A thermoelectric cooler can be read as an ideal machine with two losses. The coefficient of performance (COP) is the heat taken from the cold side divided by the electrical work. Here it is divided by the Carnot value $T_c/\Delta T$, so a perfect cooler sits at 1. The curves come from a constant-property model of one leg, with its cold end at $T_c = 339$ K and its hot end $\Delta T = 11$ K warmer. Losses are switched on separately, which no real leg allows, and then together.

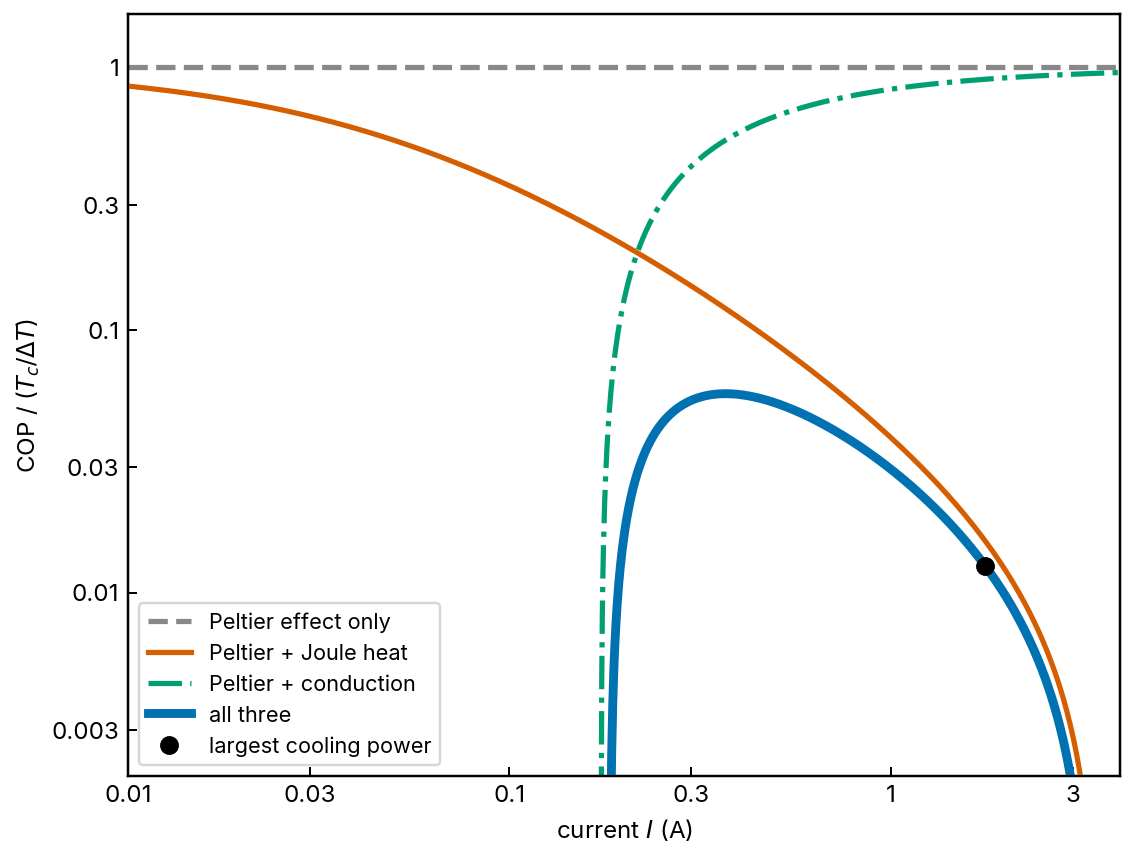

**Step 1: the reference.** Start with the grey dashed line. A current $I$ pumps heat $S T_c I$ and needs work $S\,\Delta T\, I$, where $S$ is the size of the Seebeck coefficient. The current cancels, so the line is flat. Any slope elsewhere in the figure is therefore the signature of a loss.

**Step 2: one loss, two effects.** The orange curve adds Joule heat in the resistance $R = 40$ mΩ. Find the current at which it passes 0.5, a little below midway between the ticks 0.3 and 1. Multiply that current by $R$: you get a little over 2 mV, close to the Seebeck voltage $S\,\Delta T = 2.3$ mV. At this point the work has about doubled, while the cooling has hardly changed.

So the long decline is mainly a matter of extra work. The plunge near the right edge has another origin: half of the Joule heat flows to the cold end, and there it nearly cancels the Peltier cooling. The first effect scales with $IR/(S\,\Delta T)$, the second with $IR/(2ST_c)$. Their ratio is $2T_c/\Delta T \approx 62$, which is why they appear so far apart along the current axis.

**Step 3: a loss with a threshold.** The teal curve has heat conduction instead of Joule heat. Conduction brings in a fixed heat flow, whatever the current, and adds nothing to the work. The curve is $1 - I_0/I$, where $I_0$ is the current whose Peltier cooling just balances the leak. Read $I_0$ from the steep left edge, double it, and go up to the curve: you should arrive at 0.5.

**Step 4: combine them.** On a logarithmic vertical axis, equal distances are equal factors. If the losses acted independently, the drops of orange and teal below the grey line would simply add to give blue. Test this where orange and teal cross, at a height of about 0.2. Two such factors give 0.04, but the blue curve directly below is lower.

The shortfall shows that the two heat loads draw on the same Peltier cooling. At the crossing, conduction uses 80 % of it and returning Joule heat another 6 %, leaving 14 %. Independent factors would have left $0.20 \times 0.94 \approx 19$ %. The extra work then reduces both results equally.

**Step 5: find the optimum from slopes.** The blue peak lies to the right of the crossing. Equal heights say that the two losses, each taken alone, cost the same factor; a maximum requires that a small change in current gains as much from one as it loses to the other. In this plot, that means nearly opposite slopes of teal and orange. At the crossing teal is still much the steeper, so more current pays. Follow both curves to the right until teal's rise is about as steep as orange's fall, and you are close to the blue maximum. The match is approximate for the reason found in step 4.

**Step 6: read the marker as a different goal.** The black dot marks the largest cooling *power*, so it need not sit at a turning point of an *efficiency* curve. From the blue peak to the dot, the cooling power grows from 11.2 to 50.9 mW, a factor of 4.5. Now read the factor by which the height falls between the same two points. Since work is cooling divided by COP, multiply the two factors: the electrical input has grown about twentyfold.

To turn heights back into ordinary COPs, multiply by $T_c/\Delta T \approx 31$. The peak then lies above 1 and the dot below it: at the first, the leg moves more heat than the electrical energy it consumes; at the second, less.

Cost: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
